# Appendix: Inferring a continuum cavity from the band-edge shift of TiO₂(110) in water

## 1. The joint functional

The solute is a crystal slab whose nuclei are held fixed, and the solvent is a liquid whose nuclei move. All electrons and all solvent nuclei are in equilibrium at temperature $T$, with fixed particle numbers in a fixed large volume. The solute nuclei act on an electron through the potential energy $v(\mathbf r)$ and on a solvent nucleus of species $a$ through $V_a(\mathbf r)$. Their mutual repulsion is the constant $E_{nn}$. The operator $H_0$ holds the kinetic energies of electrons and solvent nuclei and all interactions among them. All minima below are taken to exist.

By the Gibbs variational principle the equilibrium free energy $A_0$ is the minimum, over density operators $\Gamma$, of $\mathrm{Tr}\,\Gamma(H+k_BT\ln\Gamma)$, where $H$ is $H_0$ plus the external potentials and $E_{nn}$. The search is done in two stages. The first keeps the total electron density $n_t$ and the solvent nuclear densities $N_a$ fixed:

$$F[n_t,N_a]=\min_{\Gamma\to n_t,N_a}\mathrm{Tr}\,\Gamma\,(H_0+k_BT\ln\Gamma).$$

The second stage runs over the densities:

$$A_0=\min_{n_t,N_a}\Big\{F[n_t,N_a]+\int v\,n_t+\sum_a\int V_aN_a\Big\}+E_{nn}.$$

Now write $n_t=n+n_s$ with non-negative parts that hold the electron numbers $M_1$ of the solute and $M_2$ of the solvent. Every $n_t$ has such a split, for example $n=M_1n_t/(M_1+M_2)$, so a search over $n$, $n_s$ and $N_a$ reaches the same minimum. Searching over the solvent electrons first defines

$$A_v[n,N_a]=\min_{n_s}\Big\{F[n+n_s,N_a]+\int v\,n_s\Big\}+\int v\,n+\sum_a\int V_aN_a+E_{nn},$$

and therefore $A_0=\min_{n,N_a}A_v[n,N_a]$. This is the joint electronic-classical density functional theorem.

Let $A_{HK}[n]$ be the free energy functional of the solute electrons without solvent, with $\int vn$ and $E_{nn}$ included. Let $\Phi_{liq}[N_a]=\min_{n_s}F[n_s,N_a]$ be that of the liquid without solute. Then

$$A_v[n,N_a]=A_{HK}[n]+\Phi_{liq}[N_a]+\Delta A_v[n,N_a]$$

defines the coupling $\Delta A_v$. It depends on $v$ because the solvent electrons feel the solute nuclei. Any other admissible split of the minimizing $n_t$ gives the same value $A_0$, so the theorem by itself does not single out one solute density $n$. A model of $\Delta A_v$ has to do so.

## 2. The continuum limit

In the continuum model, $n$ is the density of the electrons treated explicitly, and the liquid enters through its polarization $\mathbf P$. Four premises define the model:

- The response of the liquid is linear and local, with susceptibility $\chi(n)$.
- The density $n$ sets the cavity, through the relative permittivity $\varepsilon(n)=1+\chi(n)$.
- Long-range electrostatics is treated in mean field.
- Other costs of forming the cavity are omitted.

With $e>0$, the charge density $\rho$ is that of the solute nuclei, smeared so that their self-energy is finite, minus $en$. The field is $\mathbf E=-\nabla\phi$. Let $G[n]$ be $A_{HK}[n]$ without its classical electrostatic energy. Up to a constant of the pure liquid,

$$A[n,\mathbf P]=G[n]+\int\Big\{\frac{|\mathbf P|^2}{2\varepsilon_0\chi(n)}+\frac{\varepsilon_0}{2}|\mathbf E|^2\Big\},\qquad \nabla\cdot(\varepsilon_0\mathbf E+\mathbf P)=\rho ,$$

with $\mathbf P=0$ where $\chi=0$. Boundary terms are taken to vanish.

A variation $\delta\mathbf P$ at fixed $\rho$ leaves $\varepsilon_0\delta\mathbf E+\delta\mathbf P$ free of divergence. Its integral against $\mathbf E=-\nabla\phi$ is then zero, so $\int\varepsilon_0\mathbf E\cdot\delta\mathbf E=-\int\mathbf E\cdot\delta\mathbf P$. Stationarity gives $\mathbf P=\varepsilon_0\chi\mathbf E$, and hence

$$\nabla\cdot\big(\varepsilon_0\varepsilon(n)\nabla\phi\big)=-\rho .$$

The electrostatic part of the minimum is $W[n]=\frac12\int\rho\phi$. It is also the stationary value over $\phi$ of

$$L[n,\phi]=\int\Big\{\rho\phi-\frac{\varepsilon_0}{2}\varepsilon(n)|\nabla\phi|^2\Big\}.$$

Because $L$ is stationary in $\phi$, the change of $\phi$ with $n$ does not contribute to the first derivative:

$$\frac{\delta W}{\delta n}=-e\phi-\frac{\varepsilon_0}{2}\,\varepsilon'(n)\,|\nabla\phi|^2 .$$

The second term is an addition $V_\varepsilon$ to the Kohn–Sham potential energy of an electron. It is positive where $\varepsilon'(n)<0$, that is, where added electron density expels the liquid.

## 3. The problem

A thick neutral slab of rutile TiO₂ has two equal (110) faces. The height $z$ is measured outward from the outermost plane of nuclei of one face. The model has these further premises:

- The density depends on $z$ alone and keeps its vacuum form on immersion.
- For $z>0$ it is $n(z)=n_c\,e^{-(z-z_c)/\lambda}$, and no nuclei of the solute lie there.
- There is no liquid at $z<0$.
- The liquid holds no ions, and $\phi=0$ far out in it.

The permittivity for $z>0$ is

$$\varepsilon(n)=1+\frac{\varepsilon_b-1}{1+(n/n_c)^{2\beta}},\qquad 2\beta>1 ,$$

where $\varepsilon_b$ is the bulk value.

The readings below were made for this exercise and rounded as data are. They represent two outputs of a frozen-density calculation. The first is the number $Q(z)$ of electrons beyond height $z$, per (110) surface cell, with an independent relative standard error of 2% in each reading.

| $z$ (Å) | $Q$ |
|---|---|
| 1.0 | 0.264 |
| 1.5 | 0.0790 |
| 2.0 | 0.0244 |
| 2.5 | 0.00730 |

The second is the upward shift $\Delta E$ of the band edges when vacuum is replaced by a liquid of permittivity $\varepsilon_b$. Each reading has an independent standard error $\sigma_E$ of 0.003 eV. The value 78 is assumed for the model water, and the other permittivities are steps of a scan.

| $\varepsilon_b$ | $\Delta E$ (eV) |
|---|---|
| 5 | 0.186 |
| 12 | 0.293 |
| 30 | 0.441 |
| 78 | 0.655 |

Find the decay length $\lambda$, the exponent $\beta$, the threshold density $n_c$ and the height $z_c$ at which it is reached, each with its standard error. Then find the largest value of $V_\varepsilon$ in water.

## 4. The forward relation

By symmetry and neutrality the electric displacement vanishes at mid-slab and far outside. With electrons alone beyond $z>0$, Gauss's law gives

$$D(z)=e\int_z^\infty n\,dz'=e\lambda\,n(z).$$

This is the same in vacuum and in the liquid. The field is $D/(\varepsilon_0\varepsilon)$, so the potential inside the slab, relative to far outside, is lowered by the liquid. An electron deep inside has the potential energy $-e\phi$ plus terms that the liquid does not change there. Both band edges therefore rise by

$$\Delta E=\frac{e}{\varepsilon_0}\int_0^\infty D\Big(1-\frac1\varepsilon\Big)dz ,$$

and the band gap is unchanged.

Set $q=2\beta$, $p=1/q$ and $y=n/n_c$. The permittivity law gives

$$1-\frac1\varepsilon=\frac{\varepsilon_b-1}{\varepsilon_b+y^q},\qquad dz=-\lambda\frac{dy}{y}.$$

The lower limit $z=0$ corresponds to $y_0=e^{z_c/\lambda}$. Extending the $y$ integral from $y_0$ to infinity gives

$$\Delta E=K\Big(1-\frac1{\varepsilon_b}\Big)\int_0^\infty\frac{dy}{1+y^q/\varepsilon_b}
=K\,g(p)\Big(1-\frac1{\varepsilon_b}\Big)\varepsilon_b^{\,p},$$

$$K=\frac{e^2\lambda^2n_c}{\varepsilon_0},\qquad g(p)=\frac{\pi p}{\sin\pi p}.$$

The last step uses $y=\varepsilon_b^{\,p}s$ and the standard integral $\int_0^\infty ds/(1+s^q)=(\pi/q)/\sin(\pi/q)$, valid for $q>1$. Dropping $\varepsilon_b$ from the denominator $\varepsilon_b+y^q$ bounds the part added by the extension:

$$\delta<K(\varepsilon_b-1)\frac{y_0^{1-q}}{q-1}.$$

The bound grows with $\varepsilon_b$, so among the four liquids it is largest for water.

A single shift fixes one combination of $K$ and $p$. The scan separates them, because

$$Y\equiv\ln\frac{\Delta E/\text{eV}}{1-1/\varepsilon_b}=\ln\frac{K\,g(p)}{\text{eV}}+p\,X,\qquad X=\ln\varepsilon_b ,$$

is a straight line in $X$ with slope $p$.

## 5. The density tail

The surface cell has edges $c$ and $\sqrt2\,a$. The compiled lattice constants $a$ = 4.59308 Å and $c$ = 2.95889 Å (295 K, listed by Burdett 1987) give the area $S=\sqrt2\,ac$ = 19.2 Å². The tail then obeys

$$Q(z)=S\lambda\,n(z),\qquad \ln Q=\text{const}-z/\lambda .$$

Equal relative errors in $Q$ are, to first order, equal absolute errors in $\ln Q$, so the least-squares fit is unweighted. With $\bar z$ and $\overline{\ln Q}$ the means and $S_{zz}=\sum(z_i-\bar z)^2$,

$$\frac1\lambda=-\frac{\sum(z_i-\bar z)\ln Q_i}{S_{zz}},\qquad
\sigma_{\ln\lambda}=\frac{\lambda\,\sigma_Q}{\sqrt{S_{zz}}},$$

where $\sigma_Q$ is the relative error of one reading. The result is $\lambda$ = 0.419 Å, with a relative error of 0.75%.

## 6. The shifts

An error $\sigma_E$ in $\Delta E_i$ is an error $\sigma_E/\Delta E_i$ in $Y_i$, to first order. The weights are therefore $w_i=(\Delta E_i/\sigma_E)^2$, and they are held constant in the propagation. With $w=\sum w_i$, weighted means $\bar X$ and $\bar Y$, and $S_{XX}=\sum w_i(X_i-\bar X)^2$,

$$p=\frac{\sum w_i(X_i-\bar X)Y_i}{S_{XX}},\qquad \sigma_p=\frac1{\sqrt{S_{XX}}},\qquad \sigma_{\bar Y}=\frac1{\sqrt w}.$$

The errors of $p$ and $\bar Y$ are uncorrelated, since their covariance is proportional to $\sum w_i(X_i-\bar X)=0$. The data give $p$ = 0.387 ± 0.004, and $\beta=1/(2p)$ follows. The weighted sum of squared residuals is 1.5. Its expected value is 2 when the model holds, because two parameters are fitted to four readings.

The amplitude and the threshold density are

$$\ln\frac{K}{\text{eV}}=\bar Y-p\bar X-\ln g(p),\qquad n_c=\frac{\varepsilon_0K}{e^2\lambda^2}.$$

This gives $K$ = 0.0948 eV. The height of the threshold follows from the tail:

$$z_c=\bar z+\lambda\big[\overline{\ln Q}-\ln(S\lambda n_c)\big].$$

## 7. How the errors carry through

The slope $p$ enters $\ln K$ twice, through the extrapolation to $X=0$ and through $g(p)$. Its total effect is

$$\frac{\partial\ln K}{\partial p}=-B,\qquad B=\bar X+\frac1p-\pi\cot\pi p .$$

The tail and the shifts are independent data, and $n_c$ contains $\lambda^{-2}$. Hence

$$\sigma_{\ln K}^2=\frac1w+B^2\sigma_p^2,\qquad
\sigma_{\ln n_c}^2=\sigma_{\ln K}^2+4\sigma_{\ln\lambda}^2 .$$

The three contributions to $\sigma_{\ln n_c}$ are:

- 2.2% from the slope,
- 1.5% from the decay length,
- 0.35% from the mean level of the shifts.

The slope dominates. Its coefficient $B$ is 5.18, so a small error in $p$ is amplified. The errors in $p$ and $\ln n_c$ have the correlation coefficient $-B\sigma_p/\sigma_{\ln n_c}$ = −0.83. At fixed $\lambda$ and $\bar Y$, a slightly steeper slope gives a lower threshold density, since $B>0$.

For $z_c$, inserting $n_c\propto K\lambda^{-2}$ turns $-\ln(S\lambda n_c)$ into $\ln\lambda-\ln K$ plus a constant. The derivative of $z_c$ with respect to $\ln\lambda$ is then $z_c-\bar z+\lambda$. Since $\overline{\ln Q}$ has the error $\sigma_Q/2$ and is uncorrelated with the fitted slope of the tail,

$$\sigma_{z_c}^2=\lambda^2\Big(\frac{\sigma_Q^2}{4}+\sigma_{\ln K}^2\Big)+(z_c-\bar z+\lambda)^2\sigma_{\ln\lambda}^2 .$$

A relative error in $K$ moves the cavity by that fraction of $\lambda$, because the density is exponential. The inferred parameters are:

| Parameter | Value | Standard error |
|---|---|---|
| $\lambda$ (Å) | 0.419 | 0.003 |
| $\beta$ | 1.293 | 0.015 |
| $n_c$ (nm⁻³) | 2.99 | 0.08 |
| $z_c$ (Å) | 2.00 | 0.01 |

With these values the bound on the extension of the integral is 0.0024 eV for water, below the standard error of a reading. The errors in the table are those of the readings and do not include this offset.

## 8. The extra Kohn–Sham potential

In the tail $|\nabla\phi|=e\lambda n/(\varepsilon_0\varepsilon)$. Inserting this and $\varepsilon'(n)$ gives

$$V_\varepsilon=\frac{K}{2}\,q(\varepsilon_b-1)\frac{y^{q+1}}{(\varepsilon_b+y^q)^2}.$$

Setting the derivative to zero gives $(q+1)(\varepsilon_b+y^q)=2q\,y^q$, so the maximum lies at

$$y_m^{\,q}=\frac{q+1}{q-1}\,\varepsilon_b .$$

For water this is $n$ = 7.40 $n_c$, at a height of 1.16 Å, within the range of the tail readings. The maximum is

$$V_m=K\Big(1-\frac1{\varepsilon_b}\Big)\varepsilon_b^{\,p}\,\frac{(q-1)^2}{8q}\Big(\frac{q+1}{q-1}\Big)^{1+p}.$$

Its first three factors also appear in $\Delta E$, so

$$\frac{V_m}{\Delta E}=\frac{(q-1)^2}{8q\,g(p)}\Big(\frac{q+1}{q-1}\Big)^{1+p}$$

depends on $\beta$ alone. The fit gives a ratio of 0.29, a fitted shift in water of 0.654 eV and a maximum $V_m$ of 0.19 eV. In this model one parameter, the steepness of the cavity, fixes how the repulsion of electrons at the surface compares with the rise of the band edges inside.

How steep must the cavity be for the largest extra potential at the surface to match the rise of the band edges? The plot shows $V_m/\Delta E$ from the last formula against $\beta$; no other parameter has to be fixed, since $\lambda$, $n_c$ and $\varepsilon_b$ cancel. The ratio grows with $\beta$ and reaches 1 only at $\beta$ = 4.0, well above the fitted 1.29.

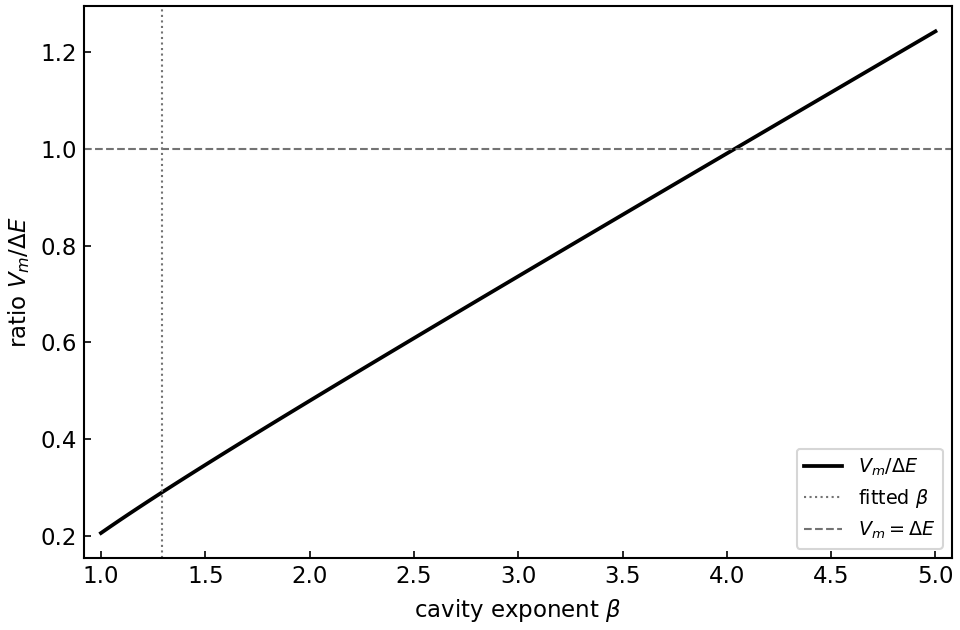

